# Constant cell current in the pulse-width window of multi-row SRAM bitline logic

## The window and its premises

I raise $n$ wordlines of an SRAM column together for a time $T$ and read the result from one bitline. The line is precharged and then left floating, and $u(t)\ge 0$ is its drop below the precharge level. By a stored zero or a stored one I mean the level of the storage node that faces this line. A selected cell with a stored zero discharges the line. I take the operand of each row to be the bit on the opposite node of its cell. The line then stays high when all operands are zero and falls otherwise, so it computes their NOR.

My premises are these.

1. The line is a single node whose capacitance $C$ does not depend on voltage or on the stored pattern.
2. The wordline pulse is rectangular, and the cells follow the bitline voltage without delay. Selected cells with stored zeros carry all the current that leaves the line. Unselected cells are isolated from it.
3. Sensing registers a discharge if $u(T)\ge V_s$.
4. A stored one in a selected row survives if $u(T)<V_d$ and is lost otherwise. The thresholds obey $0<V_s<V_d$ and do not depend on $C$, on $T$ or on the pattern.
5. Each discharging cell draws a current that does not depend on $u$ and lies between $I_{\min}$ and $I_{\max}$. I write $r=I_{\max}/I_{\min}$.

Premise 5 is the one I will drop. With it in place, a total current $J$ gives $u(T)=JT/C$. The hardest pattern to sense has a single discharging cell of current $I_{\min}$. The hardest to survive has the largest number $k$ of discharging cells that I must allow for, each with current $I_{\max}$. The pulse must therefore satisfy

$$
T_{s0}\le T<T_{d0},\qquad T_{s0}=\frac{CV_s}{I_{\min}},\qquad T_{d0}=\frac{CV_d}{kI_{\max}}. \tag{1}
$$

This interval is nonempty precisely when

$$
k<K_0,\qquad K_0=\frac{V_d}{V_s}\,\frac{I_{\min}}{I_{\max}}=\frac{V_d}{rV_s}. \tag{2}
$$

The capacitance multiplies both edges of the window and cancels from the condition.

The number $k$ counts discharging cells. A pattern that contains a stored one has at most $n-1$ of them, so survival in a four-row NOR requires (2) with $k=3$. The value $k=4$ expresses the stricter demand that the drop stay below $V_d$ for every pattern, including the one with no stored one to lose. I carry both values.

## Where constancy of the current enters

Premise 5 is used in one step, the integration of the charge balance. I replace it by a weaker statement: every discharging cell has a current between two positive curves, $i_{\min}(u)$ and $i_{\max}(u)$, which belong to the weakest and the strongest cell. I keep $I_{\min}$ and $I_{\max}$ for their values at the precharge level, $u=0$, so that $K_0$ keeps its meaning.

With a total current $j(u)$, the charge balance and the time needed to reach a drop $v$ are

$$
C\,\frac{du}{dt}=j(u),\qquad t(v)=C\int_0^{v}\frac{du}{j(u)}. \tag{3}
$$

A current that is larger at every $u$ gives a shorter time. The two limiting patterns are thus the same as before, and the edges of the window become

$$
T_s=C\int_0^{V_s}\frac{du}{i_{\min}(u)},\qquad
T_d=\frac{C}{k}\int_0^{V_d}\frac{du}{i_{\max}(u)}. \tag{4}
$$

The condition $T_s<T_d$ now reads $k<K$, with

$$
K=\frac{\displaystyle\int_0^{V_d}du/i_{\max}(u)}{\displaystyle\int_0^{V_s}du/i_{\min}(u)}\equiv K_0\,\Gamma . \tag{5}
$$

The factor $\Gamma$ holds the whole effect of dropping premise 5. The capacitance has cancelled again, so the independence of $C$ does not rest on constant current. It follows from (3), where $C$ sets the time scale and leaves the sequence of voltages unchanged.

Equation (5) has the form of (2) if each current is replaced by its harmonic mean over the voltage interval that the line crosses. The weak cell is averaged from $0$ to $V_s$ and the strong cell from $0$ to $V_d$. These intervals differ, and premise 5 hides the difference by assigning one current to both.

## The sign of the correction

To find the direction in which the current changes, I linearise the discharge path about $u=0$. The access transistor has its drain on the bitline and its source on the storage node, whose voltage is $V_Q$. Its gate and body are at fixed potentials. Let $g_d$ be its output conductance and $g_m$ the sum of its gate and body transconductances. Let $g_p$ be the differential conductance of the pull-down transistor, whose gate I also hold fixed. I take all three as positive. The same current passes through both devices, so

$$
\delta i=-g_m\,\delta V_Q+g_d\,(-u-\delta V_Q),\qquad \delta i=g_p\,\delta V_Q .
$$

Eliminating $\delta V_Q$ gives

$$
\delta i=-G\,u,\qquad G=\frac{g_d\,g_p}{g_p+g_m+g_d}>0. \tag{6}
$$

The current falls as the line discharges. For a cell with initial current $I$, I define the droop voltage $V_A=I/G$, the drop at which the tangent to its current curve reaches zero.

If two cells differ by a common scale factor in the currents of both transistors, $I$ and $G$ scale together and the cells have the same $V_A$. I adopt this picture for now and give all cells one shape:

$$
i_{\min}(u)=I_{\min}\,g(u),\qquad i_{\max}(u)=I_{\max}\,g(u),\qquad g(0)=1 .
$$

Then (5) gives

$$
\Gamma=\frac{M(V_d)}{M(V_s)},\qquad M(v)=\frac1v\int_0^v\frac{du}{g(u)}. \tag{7}
$$

Suppose that $g$ is positive and nonincreasing up to $V_d$. Every value of $1/g$ between $V_s$ and $V_d$ is then at least as large as every value between $0$ and $V_s$. Extending the interval cannot lower the mean, and so $\Gamma\ge 1$.

For such cells, $k<K_0$ is a sufficient condition for a window. Its necessity is lost when $\Gamma>1$, because any integer with $K_0\le k<K$ has a window that (2) would deny.

## The first correction

For a smooth shape I write

$$
g(u)=1-\frac{u}{V_A}+\kappa u^2+O(u^3),
$$

where $\kappa$ measures the curvature. Inverting the series and averaging term by term gives

$$
\frac1{g(u)}=1+\frac{u}{V_A}+\Big(\frac1{V_A^2}-\kappa\Big)u^2+O(u^3),
$$

$$
M(v)=1+\frac{v}{2V_A}+\Big(\frac1{V_A^2}-\kappa\Big)\frac{v^2}{3}+O(v^3).
$$

I introduce the two scaled drops $a=V_d/V_A$ and $b=V_s/V_A$, with $b<a$. Through second order in the drops, the quotient (7) is

$$
\Gamma=1+\frac{a-b}{2}+\frac{(a-b)(4a+b)}{12}-\frac{\kappa\,(V_d^2-V_s^2)}{3}+\dots \tag{8}
$$

The curvature first appears at second order. To first order the condition for a window is

$$
k<\frac{V_d}{V_s}\,\frac{I_{\min}}{I_{\max}}\left[1+\frac{V_d-V_s}{2V_A}\right]. \tag{9}
$$

The two parts of the correction come from the two edges. The disturbance edge moves later by the fraction $a/2$, because the average drop on the way to $V_d$ is $V_d/2$. The sensing edge moves later by the fraction $b/2$ for the same reason. The bound on $k$ gains the difference. For a common shape, this relative gain contains neither $r$, nor $k$, nor $C$.

## A model in which I can bound the remainder

To see how much (9) leaves out, I take the linear law $g(u)=1-u/V_A$ over the whole interval from $0$ to $V_d$, with $V_A>V_d$. For a total initial current $J$, the solution of (3) is

$$
u(t)=V_A\left[1-\exp\Big(-\frac{Jt}{CV_A}\Big)\right]. \tag{10}
$$

The mean in (7) becomes $M(v)=\varphi(v/V_A)$, where

$$
\varphi(x)=-\frac{\ln(1-x)}{x}=\sum_{m=0}^{\infty}\frac{x^m}{m+1},\qquad 0<x<1 .
$$

The edges and the bound are

$$
T_s=T_{s0}\,\varphi(b),\qquad T_d=T_{d0}\,\varphi(a),\qquad
K=\frac1r\,\frac{\ln(1-a)}{\ln(1-b)}, \tag{11}
$$

so that $\Gamma=\varphi(a)/\varphi(b)$.

I can bracket $\Gamma$ by comparing the series for $\varphi$ with two others:

$$
2\varphi'(x)=\sum_{m=0}^{\infty}\frac{2(m+1)}{m+2}\,x^m,\qquad
2(1-x)\varphi'(x)=\sum_{m=0}^{\infty}\frac{2\,x^m}{(m+1)(m+2)} .
$$

All three series start with 1. For each $m\ge1$, the coefficient of $\varphi$ is smaller than that of the first series and larger than that of the second. Hence

$$
\frac12<\frac{\varphi'(x)}{\varphi(x)}<\frac{1}{2(1-x)} .
$$

I integrate from $b$ to $a$, exponentiate, and use $e^y>1+y$ for $y>0$ on the lower side:

$$
1+\frac{a-b}{2}<\Gamma<\sqrt{\frac{1-b}{1-a}} . \tag{12}
$$

Under the linear law the first-order formula underestimates $K$, so a value of $k$ that passes (9) has a window. The upper limit is the square root of the ratio of a cell's currents at the two thresholds.

I can also solve $k<K$ for the disturbance threshold that a given $k$ requires. From (11),

$$
V_d>V_A\left[1-(1-b)^{kr}\right]
=kr\,V_s\left[1-\frac{(kr-1)\,b}{2}+O(b^2)\right]. \tag{13}
$$

By (10), the right side is the drop that $k$ strongest cells produce in the time that one weakest cell needs to reach $V_s$. Its leading term, $krV_s$, is the constant-current requirement.

## Size in the four-row NOR

The setting has $n=$ 4 rows and $r=$ 1.5. With constant currents, (2) requires $V_d/V_s$ to exceed 4.5 for $k=3$ and 6.0 for $k=4$.

The remaining quantities are assumed parameters of a model column, and the numbers below belong to that model. I assume $V_s=$ 100 mV, $V_d=$ 500 mV, $C=$ 100 fF and $I_{\min}=$ 20 µA, which makes $I_{\max}=$ 30 µA. I also assume the linear law with $V_A=$ 2.5 V. A cell has then lost 4.0 % of its initial current at the sensing threshold and 20 % at the disturbance threshold.

The constant-current bound is $K_0=$ 3.33. The first correction, $(V_d-V_s)/2V_A$, raises it by 8.00 %. The second-order term of (8), with $\kappa=0$, adds 1.12 %, and the closed form (11) gives a total of 9.33 %. The first correction thus accounts for 86 % of the full change. The bracket (12) places the total between 8.00 % and 9.54 %.

In the middle column of the table, each quantity is expanded separately to first order in $1/V_A$.

| Quantity | Constant current | First order | Linear law in full |
|---|---|---|---|
| Bound on $k$ | 3.33 | 3.60 | 3.64 |
| Sensing edge (ps) | 500.0 | 510.0 | 510.3 |
| Disturbance edge, $k=3$ (ps) | 555.6 | 611.1 | 619.8 |
| Window width, $k=3$ (ps) | 55.6 | 101.1 | 109.6 |
| Disturbance edge, $k=4$ (ps) | 416.7 | 458.3 | 464.9 |

The bound lies between 3 and 4 in all three columns. The four-row NOR has a pulse that both senses and preserves its stored ones. It has no pulse that also keeps the drop below $V_d$ with four strongest cells discharging, since for $k=4$ the disturbance edge comes before the sensing edge.

In terms of (13), the threshold required for $k=3$ falls from 450 mV to 420 mV. For $k=4$ it falls from 600 mV to 543 mV, which is still above the assumed $V_d$. The first-order reductions are 7.0 % and 10.0 %, respectively.

### The width changes more than the bound

The width $W=T_d-T_s$ is a difference of two nearby times. Since $T_d/T_s=K/k$, it equals $T_s(K-k)/k$. Dividing by the constant-current width $W_0$ gives, for $k<K_0$,

$$
\frac{W}{W_0}=\varphi(b)\left[1+\frac{K_0}{K_0-k}\,(\Gamma-1)\right]. \tag{14}
$$

The relative change of the bound is multiplied by $K_0/(K_0-k)$, which is 10.0 for $k=3$. The width grows by a factor of 1.97, so it nearly doubles.

A measure of the window that is free of $C$ is the allowed relative error of the pulse width. A pulse that can range from $T(1-\delta)$ to $T(1+\delta)$ fits for some nominal $T$ if

$$
\delta<\frac{T_d-T_s}{T_d+T_s}=\frac{K-k}{K+k}. \tag{15}
$$

For $k=3$ this limit rises from 5.3 % with constant currents to 9.7 % with the linear law.

The wider window does not contain the old one, because the sensing edge has also moved later. If I choose the shortest pulse allowed by (1), the weakest cell produces, by (10), a drop of $V_A(1-e^{-b})=$ 98.0 mV, which is below $V_s$. Pulses in the first 10.3 ps of the constant-current window fail to sense. For these cells (2) is a safe test that a window exists, while the pulse itself has to be chosen from (11).

### The droop needed to admit four discharging cells

At fixed thresholds, $\Gamma$ increases as $V_A$ decreases. To show this I differentiate its logarithm and use $x\varphi'/\varphi=1/[(1-x)\varphi]-1$:

$$
\frac{d\ln\Gamma}{d\ln(1/V_A)}=\frac{1}{(1-a)\varphi(a)}-\frac{1}{(1-b)\varphi(b)},
\qquad
(1-x)\varphi(x)=1-\sum_{m=1}^{\infty}\frac{x^m}{m(m+1)} .
$$

The last function is positive and decreasing, and $a>b$, so the derivative is positive. Moreover, $\Gamma$ tends to 1 as $V_A\to\infty$ and diverges as $V_A$ approaches $V_d$. There is therefore a single droop voltage at which $K=4$.

Reaching it takes a gain of 20.0 % over $K_0$. Solving (11) gives $V_A=$ 1.36 V, at which a cell has lost 36.7 % of its current by the time the drop is $V_d$. For any $V_A$ between $V_d$ and this value, the model has a window for $k=4$ although (2) denies it. The first-order formula (9) puts the crossing at 1 V. It asks for more droop than is needed, as the lower limit in (12) requires.

The droop voltage $V_A$ is varied in the figure, which shows the bound on $k$ at fixed $V_s=$ 100 mV, $V_d=$ 500 mV and $r=$ 1.5. The full bound $K$ lies between the first-order result (9) and the upper limit from (12), and all three approach the constant-current value $K_0=$ 3.33 as $V_A$ grows. Toward stronger droop, $K$ pulls away from the first-order curve and crosses $k=4$ at $V_A=$ 1.36 V.

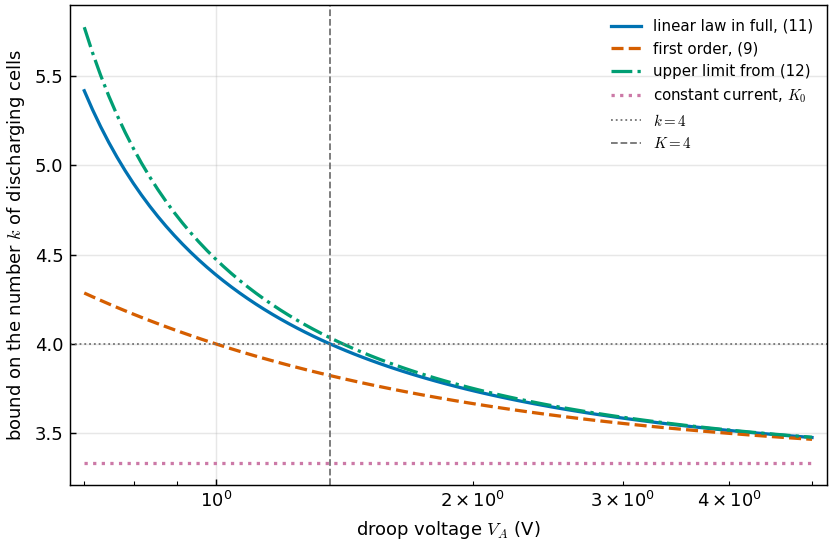

## Absorbing the correction in the definition of the currents

The term in (9) depends on my choice to quote both currents at the precharge level. Suppose I quote each at the middle of the interval that matters for it, and keep the form of (2):

$$
K_{\mathrm{mid}}=\frac{V_d}{V_s}\,\frac{i_{\min}(V_s/2)}{i_{\max}(V_d/2)}=K_0\,\frac{1-b/2}{1-a/2}. \tag{16}
$$

Since $(1-x/2)\,\varphi(x)=1+x^2/12+O(x^3)$, the linear law gives

$$
\frac{K}{K_{\mathrm{mid}}}=1+\frac{a^2-b^2}{12}+\dots
$$

The first-order term has disappeared. In the model $K_{\mathrm{mid}}=$ 3.630, against $K=$ 3.644, so the full bound exceeds the midpoint value by 0.40 %. To first order, dropping premise 5 is equivalent to replacing the current ratio 1.5 by the smaller effective ratio $i_{\max}(V_d/2)/i_{\min}(V_s/2)=$ 1.38.

## When weak and strong cells droop differently

The proof that $\Gamma\ge1$ used a common shape. I now give the weakest and strongest cells linear laws with separate droop voltages $V_A^-$ and $V_A^+$. Both exceed $V_d$, and the two current curves do not cross below $V_d$. Equation (5) gives

$$
\Gamma=\frac{\varphi(V_d/V_A^+)}{\varphi(V_s/V_A^-)}
=1+\frac{V_d}{2V_A^+}-\frac{V_s}{2V_A^-}+\dots \tag{17}
$$

Because $\varphi$ is increasing, $\Gamma>1$ precisely when $V_A^+/V_A^-<V_d/V_s$. For the correction to change sign in the model column, the droop voltage of the strong cell would have to be more than 5.0 times that of the weak cell.

One case of (17) has the same conductance $G$ for all cells, so that $V_A^+=rV_A^-$. The correction is then positive whenever $V_d/V_s>r$, which is the condition $K_0>1$. Keeping $V_A^-=$ 2.5 V, I find a first correction of 4.67 % and a full correction of 5.16 %. The bound becomes 3.51, and the window for $k=3$ is 86.0 ps wide. The gain is smaller than with a common shape, because the strong cell now loses a smaller fraction of its current.

Under premises 1 to 4 and either of these two linear models, with the assumed $V_s=$ 100 mV, $V_d=$ 500 mV and a weak-cell droop voltage of 2.5 V, the four-row NOR with $r=$ 1.5 keeps its window for $k=3$ and has none for $k=4$. Both conclusions hold for any bitline capacitance, which scales the two edges in (4) by the same factor.